**The question.** Refresh blocks a whole rank for $t_{RFC}$ once every $t_{REFI}$. Take a model rank of DDR5 dies at 95 °C, with an assumed $t_{RFC}$ of 300 ns. Its assumed cool interval of 4000 ns is halved at this temperature to $t_{REFI}$ = 2000 ns. How does the mean access delay respond to each of these changes, made separately?

- (a) Cooling restores the full interval, at fixed $t_{RFC}$.
- (b) Refreshes are postponed and issued back to back in groups of $m$ = 4.
- (c) Each refresh is lengthened by the factor $s$ = 1.5.
- (d) Each refresh is split into two evenly spaced ones, each lasting an assumed fraction $r$ = 0.6 of the original.

**On "sparse" and "random".** Requests arrive uniformly in time, independently of the refresh schedule, and do not queue behind one another. They cannot interrupt or displace a refresh, and they start as soon as the rank is free. The delay $W$ is the wait for that moment.

**Where the square comes from.** Let a blocked window of length $b$ recur with period $P>b$. A request arriving at time $t<b$ after the window opens waits $b-t$; one arriving in the rest of the period waits zero. Hence

$$\langle W\rangle=\frac1P\int_0^b(b-t)\,dt=\frac{b}{P}\cdot\frac b2 .$$

The first factor is the overhead $u=b/P$, which is also the probability of being blocked. The second is the mean wait of a blocked request. For single refreshes,

$$u=\frac{t_{RFC}}{t_{REFI}},\qquad \langle W\rangle=\frac{t_{RFC}^2}{2t_{REFI}} .$$

**Why "back to back" matters.** A window contributes $b^2/2$ to the integral wherever it lies, so postponing refreshes while keeping them apart leaves the mean unchanged. Joining windows $b_1$ and $b_2$ adds $b_1b_2$, because arrivals in the first must also sit through the second. A group has $b=mt_{RFC}$ and $P=mt_{REFI}$, giving

$$u=\frac{t_{RFC}}{t_{REFI}},\qquad \langle W\rangle=m\,\frac{t_{RFC}^2}{2t_{REFI}} .$$

**Predicting before calculating.**

- (a) Half as many requests are blocked, each for as long as before. The mean halves.
- (b) The same fraction is blocked, for $m$ times as long. The mean rises by the factor $m$.
- (c) Both the probability and the wait grow by $s$. The mean rises by $s^2$.
- (d) The probability is multiplied by $2r$ and the wait by $r$, so the mean is multiplied by $2r^2$. It falls if $r<1/\sqrt2$, as it does for the assumed fraction.

**The model's numbers.** The last column compares each mean with that of the hot reference.

| Case | $b$ (ns) | $P$ (ns) | $u$ (%) | $\langle W\rangle$ (ns) | Ratio |
|---|---|---|---|---|---|
| Reference | 300 | 2000 | 15.0 | 22.50 | 1 |
| (a) Cooled | 300 | 4000 | 7.5 | 11.25 | 0.50 |
| (b) Grouped | 1200 | 8000 | 15.0 | 90.00 | 4.00 |
| (c) Lengthened | 450 | 2000 | 22.5 | 50.62 | 2.25 |
| (d) Split | 180 | 1000 | 18.0 | 16.20 | 0.72 |

**Overhead does not fix delay.** In (b) the delay rises at constant overhead. In (d), for $1/2<r<1/\sqrt2$, the two move in opposite directions: here the rank spends 20 % more time refreshing, yet the mean delay drops by 28 %.

The plot below shows the overhead and the mean delay in case (d) against the fraction $r$, each divided by its value for the hot reference, with $t_{RFC}$ and $t_{REFI}$ held fixed. The overhead ratio $2r$ passes 1 at $r=1/2$, but the delay ratio $2r^2$ does so only at $r=1/\sqrt2$. Between these two marks, where the assumed $r$ = 0.6 lies, splitting costs refresh time and still shortens the mean wait.

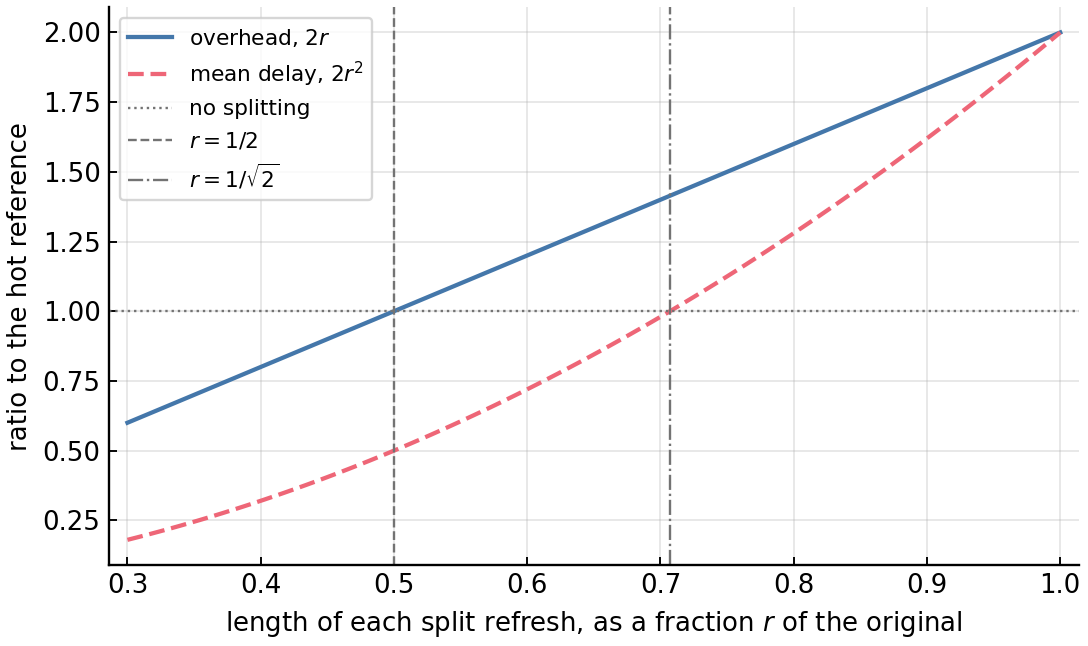

